# Decay of an ion-ion plasma: diffusion plus recombination

**Premises and conventions.** I treat a slab $|x|\le L/2$ between two absorbing walls, symmetric about $x=0$. It holds one positive and one negative ion species, both singly charged, and no electrons. Ionisation, detachment and ion conversion are absent. Mutual neutralisation removes one ion of each sign and has the local rate $k_{\rm rec}n_+n_-$ per volume. The gas is at rest and uniform, with constant temperature. The mobilities $\mu_\pm$ and the elementary charge $e$ are positive, and $E$ is positive along $+x$. I write $n(x,t)$ for the local density and $\bar n(t)$ for its average over the slab.

## Problem 1. One diffusion coefficient for two ion species

Quasineutrality gives $n_+=n_-=n$. The fluxes are
$$\Gamma_+=\mu_+nE-D_+\frac{\partial n}{\partial x},\qquad \Gamma_-=-\mu_-nE-D_-\frac{\partial n}{\partial x}.$$
Find the field and the common flux.

**Solution.** Both species obey
$$\frac{\partial n}{\partial t}+\frac{\partial\Gamma_\pm}{\partial x}=-k_{\rm rec}n^2 .$$
Subtracting the two equations, I get $\partial(\Gamma_+-\Gamma_-)/\partial x=0$. By symmetry both fluxes vanish at $x=0$, so $\Gamma_+=\Gamma_-=\Gamma$ throughout the slab. Equating the two flux expressions gives
$$E=\frac{D_+-D_-}{\mu_++\mu_-}\,\frac1n\frac{\partial n}{\partial x}.$$
I insert this into $\Gamma_+$:
$$\Gamma=-\left[D_+-\frac{\mu_+(D_+-D_-)}{\mu_++\mu_-}\right]\frac{\partial n}{\partial x}=-D_{ii}\frac{\partial n}{\partial x},$$
$$\boxed{D_{ii}=\frac{\mu_+D_-+\mu_-D_+}{\mu_++\mu_-}}$$

If both species have the temperature $T$ and obey the Einstein relation $D_\pm=\mu_\pm k_BT/e$, this becomes
$$D_{ii}=\frac{2D_+D_-}{D_++D_-},$$
the harmonic mean of the two coefficients. For $D_->D_+$ and a density that falls towards the walls, $E$ points outwards: it holds back the negative ions and pulls the positive ions along.

## Problem 2. The fundamental mode

Switch recombination off and set $n=0$ at $x=\pm L/2$. Find the slowest decay.

**Solution.** The balance is now $\partial n/\partial t=D_{ii}\,\partial^2n/\partial x^2$. The symmetric modes that vanish at the walls are
$$\cos\frac{(2j+1)\pi x}{L},\qquad j=0,1,2,\dots$$
Two derivatives in $x$ return each mode multiplied by $-(2j+1)^2\pi^2/L^2$. Mode $j$ therefore decays at $(2j+1)^2$ times the rate of mode 0. The slowest mode is
$$n(x,t)=n_c(0)\,e^{-\nu t}\cos\frac{\pi x}{L},\qquad \nu=\frac{D_{ii}}{\Lambda^2},\qquad \Lambda=\frac L\pi .$$

## Problem 3. Averaging the recombination

Switch recombination on again and keep the profile $n(x,t)=n_c(t)\cos(\pi x/L)$. Derive the equation for $\bar n(t)$.

**Solution.** The fixed profile is a closure. Since $\cos^2$ is not proportional to $\cos$, it cannot satisfy the local equation at every $x$, and I impose the balance on the slab average instead:
$$\frac{d\bar n}{dt}=\frac{D_{ii}}{L}\left[\frac{\partial n}{\partial x}\right]_{-L/2}^{L/2}-k_{\rm rec}\overline{n^2}.$$

The profile has the averages
$$\bar n=\frac2\pi n_c,\qquad \overline{n^2}=\frac12n_c^2=\frac{\pi^2}{8}\bar n^2 .$$
The slope at $x=\pm L/2$ is $\mp\pi n_c/L$, so the wall term equals
$$-\frac{2\pi D_{ii}n_c}{L^2}=-\frac{\pi^2D_{ii}}{L^2}\,\frac{2n_c}{\pi}=-\nu\bar n .$$
Hence
$$\frac{d\bar n}{dt}=-\nu\bar n-K_{\rm rec}\bar n^2,\qquad K_{\rm rec}=\frac{\pi^2}{8}k_{\rm rec}.$$

The factor $\pi^2/8$ exceeds 1 because the reaction weights the dense centre more strongly than the edges. It belongs to the slab profile and to the average density. Written for the central density $n_c$, the same balance has the coefficient $(2/\pi)K_{\rm rec}=(\pi/4)k_{\rm rec}$.

## Problem 4. The decay law

Solve this equation for $\bar n(0)=n_0$ and examine its limits.

**Solution.** I set $u=1/\bar n$. Then $du/dt=-\bar n^{-2}\,d\bar n/dt$, and the equation becomes linear:
$$\frac{du}{dt}=\nu u+K_{\rm rec}.$$
With $u(0)=1/n_0$ its solution is
$$u=\frac{e^{\nu t}}{n_0}+\frac{K_{\rm rec}}{\nu}\left(e^{\nu t}-1\right).$$
Inverting and multiplying numerator and denominator by $n_0e^{-\nu t}$, I find
$$\boxed{\bar n(t)=\frac{n_0e^{-\nu t}}{1+\beta\left(1-e^{-\nu t}\right)},\qquad \beta=\frac{K_{\rm rec}n_0}{\nu}}$$

The number $\beta$ is the initial ratio of recombination loss to wall loss. Three limits follow:

- For $\nu\to0$ at fixed $t$, $\bar n\to n_0/(1+K_{\rm rec}n_0t)$, which is pure recombination.
- For $\nu t\to\infty$, $\bar n\,e^{\nu t}\to n_0/(1+\beta)$. The tail is exponential with the diffusion rate, and its backward extrapolation to $t=0$ lies below $n_0$ by the factor $1+\beta$.
- For $n_0\to\infty$ at fixed $t>0$, the density approaches a finite ceiling,
$$n_{\max}(t)=\frac{\nu}{K_{\rm rec}}\,\frac{1}{e^{\nu t}-1}.$$

## Problem 5. Times and loss shares

(a) When has the average density dropped to $rn_0$, with $0<r<1$? (b) When do the two losses become equal? (c) What share of the ions reaches the walls?

**Solution.** (a) I put $y=e^{-\nu t}$ into the decay law. The condition $r(1+\beta-\beta y)=y$ gives $y=r(1+\beta)/(1+r\beta)$, so
$$t_r=\frac1\nu\ln\frac{1+r\beta}{r(1+\beta)}.$$

(b) The losses are equal when $K_{\rm rec}\bar n=\nu$, which means $r=1/\beta$. For $\beta>1$ this happens at
$$t_\times=\frac1\nu\ln\frac{2\beta}{1+\beta}.$$
Since $2\beta/(1+\beta)<2$, the crossover comes before $(\ln2)/\nu$, however large $n_0$ is.

(c) The wall share is the time integral of $\nu\bar n/n_0$. With $dy=-\nu y\,dt$,
$$W=\int_0^\infty\frac{\nu\bar n}{n_0}\,dt=\int_0^1\frac{dy}{1+\beta(1-y)}=\frac{\ln(1+\beta)}{\beta}.$$
The remaining share $1-W$ recombines in the volume.

## Problem 6. Late Cl₂ afterglow

Apply the chain to Cl₂⁺ and Cl⁻ in Cl₂ gas at 20 mTorr and 300 K, in a slab of width 10 cm. The clock starts when the electrons have gone and the fundamental profile is established, with $n_0=$ 2 × 10¹⁰ cm⁻³.

**Solution.** *Transport model.* I take both ion species at the gas temperature. An ion drifting at velocity $v$ feels the friction force $m_{r\pm}N\kappa_\pm v$. Here $N=p/(k_BT)$ is the gas density, $m_{r\pm}=m_\pm M/(m_\pm+M)$ is the reduced mass with a Cl₂ molecule of mass $M$, and $\kappa_\pm$ is a velocity-independent momentum-transfer rate coefficient. Balancing friction against $eE$ gives
$$\mu_\pm=\frac{e}{m_{r\pm}N\kappa_\pm},\qquad D_\pm=\frac{k_BT}{m_{r\pm}N\kappa_\pm}.$$

The assumed coefficients are $\kappa_+=$ 1.5 × 10⁻⁹ cm³/s for Cl₂⁺, $\kappa_-=$ 10⁻⁹ cm³/s for Cl⁻, and $k_{\rm rec}=$ 5 × 10⁻⁸ cm³/s. The results below are therefore those of the model. The masses are 70.90 amu for Cl₂⁺ and Cl₂, and 35.45 amu for Cl⁻.

*Rates.* I work through the chain in order:

| Quantity | Value |
|---|---|
| $N$ | 6.44 × 10¹⁴ cm⁻³ |
| $D_+$ | 729 cm²/s |
| $D_-$ | 1640 cm²/s |
| $D_{ii}$ | 1010 cm²/s |
| $\Lambda$ | 3.18 cm |
| $\nu$ | 99.6 s⁻¹ |
| $K_{\rm rec}$ | 6.17 × 10⁻⁸ cm³/s |
| $\beta$ | 12.4 |

Here $D_->D_+$, so the field points towards the walls. Since $\beta>1$, recombination leads at the start.

*Decay.* The boxed law gives

| $t$ (ms) | $\bar n$ (cm⁻³) | $K_{\rm rec}\bar n/\nu$ |
|---|---|---|
| 2 | 5.06 × 10⁹ | 3.14 |
| 5 | 2.07 × 10⁹ | 1.29 |
| 10 | 8.38 × 10⁸ | 0.519 |
| 30 | 7.90 × 10⁷ | 0.0489 |

The losses are equal at $t_\times=$ 6.18 ms; afterwards the walls take the larger part. Over the whole decay the walls collect 20.9 % of the ions, and 79.1 % recombine.

The density reaches the fraction $r=$ 0.01 of its initial value after 21.4 ms. Wall loss alone would need $\nu^{-1}\ln(1/r)=$ 46.2 ms, and recombination alone $(1/r-1)/(K_{\rm rec}n_0)=$ 80.2 ms. Together they are faster than either: recombination cuts down the dense early plasma, and diffusion clears the thin remainder.

How does the combined decay compare with either loss acting alone? The plot shows $\bar n(t)$ for the three cases over the first 30 ms, at 20 mTorr and 300 K with $L=$ 10 cm, $n_0=$ 2 × 10¹⁰ cm⁻³ and the assumed rate coefficients. The combined curve first follows recombination, later runs nearly parallel to the line for wall loss, and is the only one to reach $rn_0$ in this time.

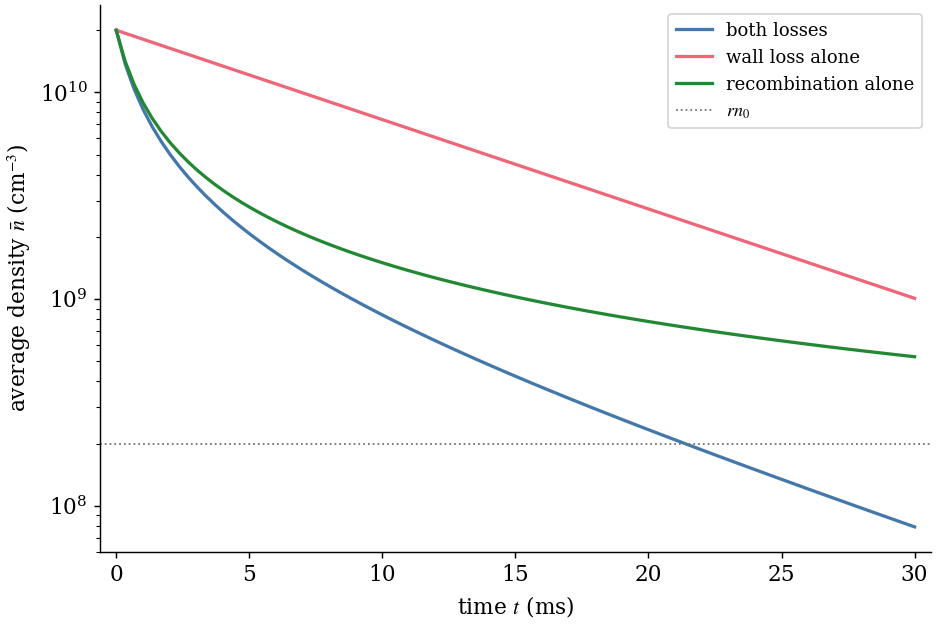

At 30 ms the density is 92.2 % of the ceiling $n_{\max}$. A larger $n_0$ could raise it by no more than the missing part.

*Checking the premises.* For the mean free paths I use $\lambda_\pm=\bar v_\pm/(N\kappa_\pm)$ with $\bar v_\pm=\sqrt{8k_BT/(\pi m_\pm)}$. They are 0.310 mm for Cl₂⁺ and 0.658 mm for Cl⁻, both below a tenth of $\Lambda$, as the diffusion description requires. With two mobile species at temperature $T$, the Debye length at the average density is
$$\lambda_D=\sqrt{\frac{\varepsilon_0k_BT}{2\bar ne^2}}.$$
At 30 ms it is 0.0951 mm, below a hundredth of $\Lambda$, so quasineutrality at the average density holds through the last row of the table.

*Pressure.* At fixed $T$, $L$, $n_0$ and rate coefficients, $D_\pm\propto1/N$. Hence $\nu\propto1/p$ and $\beta\propto p$: doubling the pressure halves the slope of the exponential tail and doubles the initial weight of recombination.